Student: How can one equation describe both a small hard sphere, with liquid packed against it, and a large one wrapped in vapour?

Lecturer: By splitting the density into a slowly varying part and a small-scale part. The solute excludes molecular centres from a sphere of radius R, volume v and surface area A. The liquid has chemical potential μ and thermal energy kT.

First premise: the molecules have repulsive cores and a pair attraction −2aK(r), treated in mean field. Here a > 0, and K is a normalised Gaussian of variance λ² along each axis. A bar denotes coarse-graining, that is, convolution with K. The equilibrium density ρ vanishes in v and minimises the grand potential

Ω = F₀[ρ] − a∫ρρ̄ − μ∫ρ,

where F₀ is the free energy of the fluid of bare cores and unmarked integrals run over all space. Outside v the minimum requires δF₀/δρ = μ + 2aρ̄. So ρ is the density of the core fluid in two fields: the hard solute and the smooth potential −2aρ̄.

Student: But ρ jumps at the surface. You cannot expand it in gradients.

Lecturer: I expand a different density. Let n be the density that the core fluid would have in the smooth potential alone, with the solute removed but ρ̄ held fixed. It is defined inside v too.

Second premise: n varies slowly, so the core fluid responds locally and gradient expansions stop at second order. Let f₀(n) be the free-energy density of the uniform core fluid, with f₀″ > 0. Local response means

f₀′(n) = μ + 2aρ̄.  (1)

In the Taylor expansion of n under the bar the odd terms average to zero, leaving n̄ = n + ½λ²∇²n. With p the pressure of the liquid, define

w(n) = f₀(n) − an² − μn + p.

This is the grand-potential density of the uniform fluid, measured from that of the liquid. I take it to have two minima. At the liquid density nₗ, w = 0 and w″ = κ. At the vapour density nᵥ, w = P ≥ 0, the liquid pressure minus the vapour pressure. Subtracting 2an + μ from both sides of (1) gives

w′(n) = 2a(ρ̄ − n) = 2a(n̄ − n) + 2a(ρ̄ − n̄).

With m = aλ², the first term on the right is m∇²n. Hence

w′(n) − m∇²n = 2a(ρ̄ − n̄),  (2)

with n → nₗ far away. This is the Lum–Chandler–Weeks equation. Where the solute makes ρ̄ smaller than n̄, the missing attraction acts on n as a repulsive potential.

Student: That is one equation for two unknown functions.

Lecturer: Write ρ = n + η. Third premise: the small-scale fluctuations of the core fluid about n are Gaussian, with weight exp(−½∬ηχ⁻¹η) and a covariance χ(r, r′) that depends on n. The solute imposes η = −n throughout v. The constrained distribution is still Gaussian, so its mean is its most probable value. Minimising ½∬ηχ⁻¹η with a Lagrange multiplier c(r), zero outside v, gives χ⁻¹η = −c. Therefore

η(r) = −∫ᵥ χ(r, r′)c(r′) d³r′, with c fixed by η = −n in v.  (3)

Now the system is closed: n determines η through (3), and η̄ = ρ̄ − n̄ drives n through (2).

Student: For a small solute I suppose you set n = nₗ. Yet the source in (2) is not zero.

Lecturer: So I keep it to first order. Put n = nₗ + Δn and w′ = κΔn, and use the χ of the uniform core fluid. In Fourier space, with wave number q and K(q) = exp(−λ²q²/2), equation (2) reads (κ + mq²)Δn = 2aKη. Adding Δn to η = −χc gives

ρ − nₗ = −χₗc, with χₗ = χ[1 + 2aK/(κ + mq²)],  (4)

Δn = L(q)(ρ − nₗ), with L = 2aK/(κ + mq² + 2aK).  (5)

In (4), kTc acts as an external potential, so by the fluctuation–response theorem χₗ is the covariance of the whole liquid. The compressibility sum rule for the cores, χ(q = 0) = kT/(κ + 2a), then gives χₗ(q = 0) = kT/κ.

In real space write χₗ = nₗδ(r) + nₗ²h(r), which defines the liquid's pair correlation h, and put ρ = nₗg. Equation (4) becomes

g(r) − 1 = −c(r) − nₗ∫ᵥ h(|r − r′|)c(r′) d³r′,  (6)

with g = 0 inside v and c = 0 outside. This is the Pratt–Chandler equation, and −c is the solute–solvent direct correlation function. As v shrinks, c → 1 inside and ∫|ρ − nₗ| is of order v. Since L is a bounded kernel in real space, (5) makes Δn of order v as well, which justifies the linearisation.

Student: For a large sphere you need a free energy, and (2) does not supply one.

Lecturer: Ω does. Let Ω₀ be the grand potential of the core fluid in both fields. It contains −2a∫ρρ̄, so Ω = Ω₀ + a∫ρρ̄. Switch on the smooth field first and insert the solute afterwards:

Ω₀ = ∫[f₀(n) − μn − 2anρ̄] + G.

Here G is −kT times the logarithm of the probability that v is empty in the smooth field alone. Because K is symmetric, ∫(ρρ̄ − 2nρ̄) = ∫(ηη̄ − nn̄). Integration by parts gives −a∫nn̄ = ∫[−an² + ½m|∇n|²]. Subtracting the grand potential of the pure liquid leaves the solute's excess chemical potential,

Δμ = ∫[w(n) + ½m|∇n|²] + a∫ηη̄ + G.  (7)

Neither of the last two terms is negative, since K(q) > 0 and a probability cannot exceed one.

Student: The liquid is the stable phase. Why should vapour appear at all?

Lecturer: Inside the sphere, at depths large compared with λ, ρ̄ = 0, so (1) gives f₀′(n) = μ. The vapour obeys f₀′(nᵥ) = μ + 2anᵥ, and f₀′ increases with density, so n ≤ nᵥ there.

Fourth premise: the vapour is so dilute that I put nᵥ = 0, and the liquid is so near coexistence that P is dropped within the surface region. The interior then contributes Pv to (7). Along each radius n must climb from 0 to nₗ. With n′ = dn/dr,

w + ½mn′² − √(2mw) n′ = [√w − √(m/2) n′]² ≥ 0,

so the climb costs, per unit area, at least

γ = ∫ √(2mw) dn, taken from 0 to nₗ at coexistence.  (8)

Equality holds when ½mn′² = w. Differentiating that condition gives the planar form of (2) with η = 0, so γ is the tension of the free liquid–vapour interface. To leading order in λ/R we have Δμ ≥ Pv + γA.

Student: That is a lower bound. The sphere could add a surface energy of its own.

Lecturer: The minimum principle supplies an upper bound. As a trial ρ take the free interface centred at R + ℓ, with its inner tail brought smoothly to zero before it reaches the sphere. This density varies slowly, so its cost is the first integral in (7) with ρ in place of n.

Choose ℓ large compared with the interface width, while ℓ ≪ R and Pℓ ≪ γ. The cost per area of altering the tail then tends to zero, and the displacement changes volume and area by relative amounts of order ℓ/R. The bounds meet at leading order:

Δμ = Pv + γA.  (9)

The last two terms of (7), per unit area, must therefore tend to zero. Before the solute is inserted, let the number of molecules in v have mean N and variance σ². By the third premise the probability that v is empty is at most exp(−N²/2σ²), so G ≥ kTN²/2σ². Only the surface region of v is occupied, so σ² is at most of order A, and G/A → 0 requires N/A → 0. As R grows, then, n → 0 right up to the surface, and (3) gives η → 0. Being smooth, n is still vapour-like just outside and reaches nₗ farther out. That is the vapour-like layer.

The density at contact follows from the contact theorem for a hard sphere,

dΔμ/dR = kT A ρ(R⁺),  (10)

which turns (9) into ρ(R⁺) = (P + 2γ/R)/kT.

Student: Then show me where small ends, for spheres of 0.3 to 10 nm in ambient water.

Lecturer: Take a model of water at T = 298 K and P = 100 kPa. Its assumed parameters are nₗ = 33 nm⁻³, a = 6 meV nm³, κ = 12 meV nm³ and λ = 0.3 nm. At coexistence assume

w = ½κn²(1 − n/nₗ)².

Its least curvature is −κ/2, so f₀″ = w″ + 2a is positive, as required. Equation (8) gives γ = nₗ²√(mκ)/6 = 74.0 mJ/m². Assume also

χₗ(q) = nₗ(S + s²q²)/(1 + s²q²),

with an assumed length s = 0.1 nm. The sum rule fixes S = kT/(nₗκ) = 0.0648. Equation (4) now reads

(1 − s²∇²)(g − 1) = −(S − s²∇²)c.

Outside, c = 0 gives g − 1 = B(R/r)exp[−(r − R)/s]. Inside, g = 0 gives c = 1/S + C sinh(r√S/s)/r. The sum g + c has a bounded Laplacian, so its value and slope are continuous at R. Eliminating C between these two conditions yields

B = [(1 − S)/S] (x coth x − 1)/(x coth x + R/s), with x = R√S/s.

Integrating (10) from zero radius with ρ(R⁺) = nₗ(1 + B) gives the Pratt–Chandler Δμ. Transforming (5) back to r = 0 gives Δn at the centre. The model's results are:

R (nm) | Δn/nₗ at centre, from (5) | Δμ/A from (6) and (10) (mJ/m²) | Δμ/A from (9) (mJ/m²)
0.3 | -0.039 | 19.8 | 74.0
0.5 | -0.176 | 41.0 | 74.0
1 | -0.501 | 112 | 74.1
3 | -0.500 | 457 | 74.1
10 | -0.500 | 1700 | 74.4

Student: The last two columns disagree. Which do I believe?

Lecturer: Test each against its premise. At 0.3 nm the slow density drops by 3.9 percent, so the linearisation is consistent, and liquid packs against the sphere with contact density 1.65 nₗ. The two laws cross between 0.5 and 1 nm. In the last three rows the linear solution puts n at about nₗ/2 at the centre. That is the top of the barrier in w, which contradicts w′ = κΔn.

The crossing shows roughly where small ends: the Pratt–Chandler Δμ/A, plotted against R for our model water at T = 298 K and P = 100 kPa, climbs through the nearly flat line of (9) and keeps rising. Believe the rising curve well to the left of the crossing, where Δn is small. Well to the right, where the linearisation has failed and λ/R is small, believe the flat line, which lies close to γ = 74.0 mJ/m².

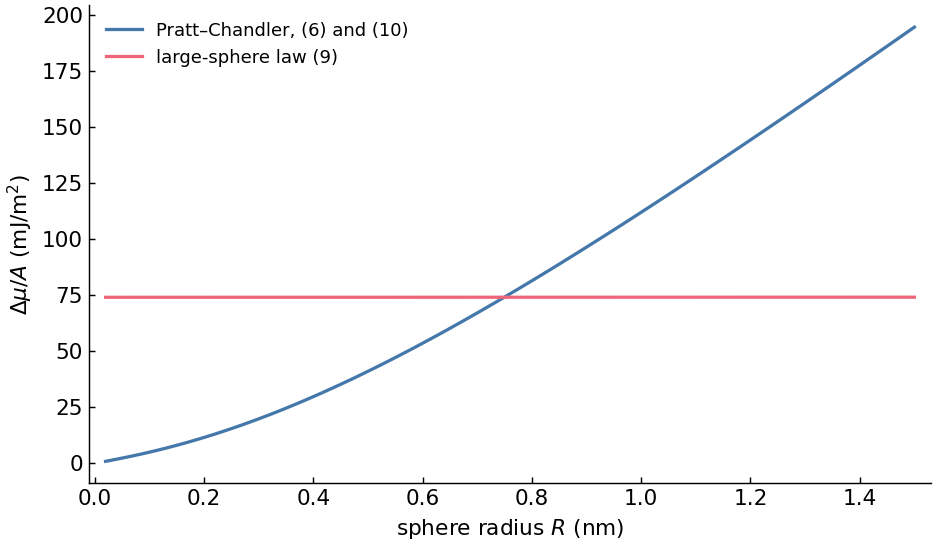

At 10 nm, where λ/R = 0.030, the large-sphere law (9) gives Δμ = 2.27 × 10⁴ kT, of which Pv is 0.45 percent. Its contact density is 0.11 nₗ, against 3.81 nₗ from the linear solution: the model liquid has drawn back from the large sphere.